# How does a one-dimensional quasicondensate respond to more atoms, a tighter trap, heating or a lattice?

I model Rb-87 atoms (mass 87 amu) on an atom chip as an infinite uniform line with density $n$ = 22 µm⁻¹, transverse trap frequency $\omega_\perp/2\pi$ = 1 kHz, temperature $T$ = 1 nK and an assumed scattering length $a$ = 5 nm. What happens to the correlations if I double $n$, $\omega_\perp$ or $T$? Would a weak lattice pin the gas?

## Answer

**Reasoning first.** A tighter trap strengthens repulsion, suppressing density fluctuations and enlarging those of the conjugate phase, so ground-state coherence should decay faster. Extra density stiffens the phase and should slow the decay. By equipartition, thermal phase fluctuations depend on temperature over stiffness: heating should shorten the coherence length, while squeezing should leave it unchanged. Pinning needs density order at the interparticle spacing, so it should fail for weak repulsion.

**Harmonic fluid.** Place atoms wherever $\pi nx-\phi(x)$ is a multiple of $\pi$, and let $\theta$ be the phase. Haldane's representation is

$$\rho=\Big(n-\frac{\partial_x\phi}{\pi}\Big)\sum_{p=-\infty}^{\infty}e^{2ip(\pi nx-\phi)},\qquad \psi^\dagger\simeq\sqrt\rho\,e^{-i\theta},$$

with $[\partial_x\phi(x),\theta(x')]=-i\pi\delta(x-x')$. To second order in gradients,

$$H=\frac{\hbar u}{2\pi}\int dx\,\Big[K(\partial_x\theta)^2+\frac{(\partial_x\phi)^2}{K}\Big],$$

with sound velocity $u$ and Luttinger parameter $K$. Galilean invariance fixes the flow energy density at $\frac12(\hbar^2n/m)(\partial_x\theta)^2$. Compression costs $\mu'(\partial_x\phi)^2/2\pi^2$, where $\mu'$ is the density derivative of the chemical potential $\mu$. Matching gives

$$uK=\frac{\pi\hbar n}{m},\qquad \frac uK=\frac{\mu'}{\pi\hbar}.$$

Assume atoms frozen in the transverse ground state, with coupling $g=2\hbar\omega_\perp a$ and $\gamma=mg/\hbar^2n\ll1$. Using the ground-state mean field $\mu=gn$,

$$K=\pi/\sqrt\gamma\propto\sqrt{n/\omega_\perp},\qquad u=\sqrt{gn/m}.$$

**Correlations.** Each mode is an oscillator of frequency $u|k|$. With cutoff length $\xi=\hbar/mu$, the variances of $\theta(x)-\theta(0)$ and $\phi(x)-\phi(0)$ are $D/K$ and $KD$, where

$$D=\int_0^\infty\frac{dk}{k}\,e^{-k\xi}(1-\cos kx)\coth\frac{\hbar uk}{2k_BT}.$$

At $T=0$, $D=\frac12\ln(1+x^2/\xi^2)$. For $x\gg\xi$, Gaussian averaging gives

$$g_1=\langle\psi^\dagger(x)\psi(0)\rangle\propto e^{-D/(2{K})}\propto x^{-1/(2{K})},$$

$$\langle\rho(x)\rho(0)\rangle\simeq n^2-\frac{K}{2\pi^2x^2}+A\cos(2\pi nx)\,x^{-2{K}}.$$

The second term is $K\,\partial_x^2D/2\pi^2$. The third comes from $p=\pm1$ through $e^{-2KD}$, with cutoff-dependent amplitude $A$.

For $T>0$ and $x\gg\hbar u/k_BT\gg\xi$, $D\simeq\pi k_BTx/\hbar u$, so $g_1\propto e^{-x/\lambda}$ with

$$\lambda=\frac{2\hbar uK}{\pi k_BT}=\frac{2\hbar^2n}{mk_BT}.$$

**Sizes in the model.** Every row has $\gamma$ no larger than 0.0078 and $k_BT<gn<\hbar\omega_\perp$.

| Change | $K$ | $u$ (mm/s) | Ground-state exponent of $g_1$ | $\lambda$ (µm) |
|---|---|---|---|---|
| None | 50.2 | 1.00 | 0.00996 | 245 |
| Double $n$ | 71.0 | 1.42 | 0.00704 | 491 |
| Double $\omega_\perp$ | 35.5 | 1.42 | 0.0141 | 245 |
| Double $T$ | 50.2 | 1.00 | 0.00996 | 123 |

- **More atoms** lower the ground-state exponent of $g_1$ by 29% and double $\lambda$. The decay exponent of the density oscillation rises by 41%.
- **Squeezing** raises the exponent of $g_1$ by 41% and lowers that of the density oscillation by 29%. Galilean invariance keeps $uK$, and hence $\lambda$, fixed.
- **Heating** halves $\lambda$.

The phase variance $D/K$, which sets the decay of $g_1$, is plotted against separation for the four rows of the table, with the other parameters held at their initial values. Well below the thermal length $\hbar u/k_BT$, initially 7.7 µm, ground-state fluctuations dominate, so squeezing raises the variance while heating barely changes it. Far beyond that length the variance grows linearly: the squeezed curve merges with the original one, while doubling $n$ halves the variance and doubling $T$ doubles it.

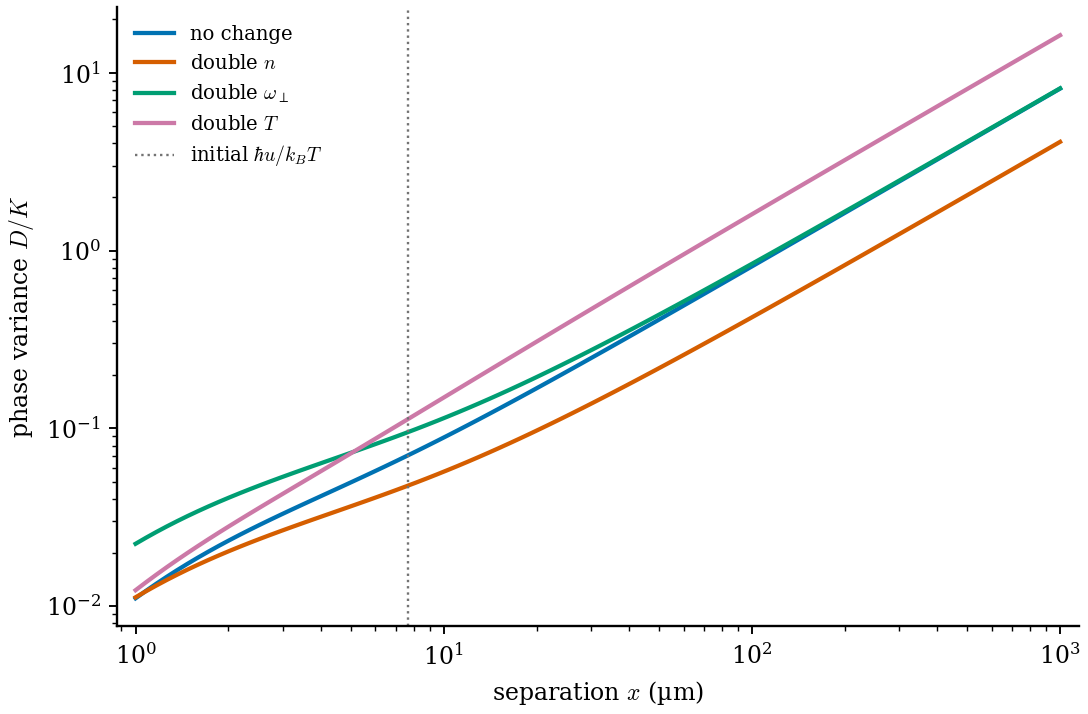

**Adding a lattice.** At $T=0$, a weak potential $V\cos(2\pi nx)$, with one atom per period, selects $p=\pm1$ and adds $Vn\int\cos2\phi\,dx$. Modes between $1/L$ and $1/\xi$ give $\langle\phi^2\rangle=\frac K2\ln(L/\xi)$, so $\langle\cos2\phi\rangle\propto L^{-K}$. The lattice energy of a segment of length $L$, divided by the phonon energy $\hbar u/L$, therefore scales as $L^{2-K}$. An arbitrarily weak lattice thus grows dominant and pins the fluid for $K<2$.

Here, doubling $L$ multiplies that ratio by $2^{2-K}$, which is 3.0 × 10⁻¹⁵ initially and 8.1 × 10⁻¹¹ after squeezing. The weak lattice pins neither gas.